# Plan: a symmetric start for a film of 200 mean free paths

We want the steady temperature profile of a film 200 phonon mean free paths thick, between black walls held at different temperatures. The plain iteration sweeps the transport equation with the old temperatures, then updates them from the energy balance. Its error splits into modes with $n$ half-waves across the film, and each sweep multiplies mode $n$ by $\lambda_n$. The eigenvalues below, calculated for a gray film (one mean free path $\Lambda$ for all phonons), suggest how to choose the starting profile.

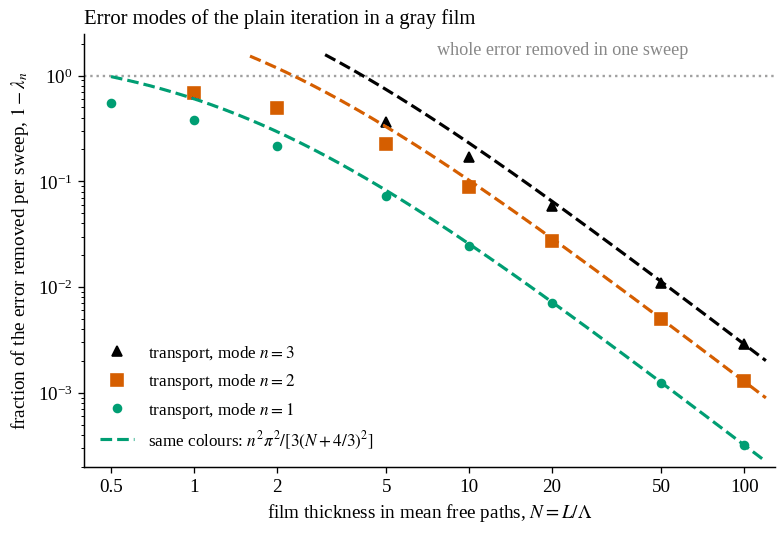

**What the figure suggests.** Start at the orange square for $N=100$ and move left at constant height until you meet a teal circle. Its film thickness gives the rule: two half-waves in a thick film decay almost like one half-wave in each half of it. Smooth errors spread diffusively, so the length of a half-wave sets their decay.

The slowest mode, $n=1$, is symmetric about the midplane. If every cell starts at the mean of the two wall temperatures, the error is antisymmetric and this mode is absent. The slowest mode left is $n=2$.

**Prediction.** For $N=200$, the $n=2$ mode should therefore decay at nearly the rate of the last teal circle. Read its height, $p$. Reducing the error mode by a factor of 1000 takes about $\ln(1000)/p\approx 6.9/p$ sweeps. A start at the cold-wall temperature contains $n=1$ and should need about four times as many, since $1-\lambda_n\propto n^2$ in a thick film.

**Runs**

1. Use at least 120 cells, then repeat with twice as many to check the grid.
2. Run A starts at the cold-wall temperature, run B at the mean.
3. Record the largest temperature change $d$ in each sweep. Once one mode dominates, the ratio of successive changes is $\lambda$. Compare $1-\lambda$ with $p/4$ for A and $p$ for B.
4. Stop on the estimated remaining error, $d\lambda/(1-\lambda)$, not on $d$ itself. Don't use equal heat fluxes at the two walls as the test in run B: symmetry makes them equal from the first sweep.

**Reading the result.** If B first decays at $p$ and later slows towards $p/4$, something has let the symmetric mode in. Check for an uneven grid, unequal wall treatment or material properties that vary across the film.

**Where the saving shrinks.** Add a control at $N=2$. There the square is only a little more than twice as high as the circle, and both lie below their dashed lines. The factor of four belongs to thick films, which are also where sweeps are expensive.

**Use on another film.** For a thick film of $N$ mean free paths with a symmetric start, read the teal line at $N/2$. That one reading gives both the sweep budget and the stopping threshold.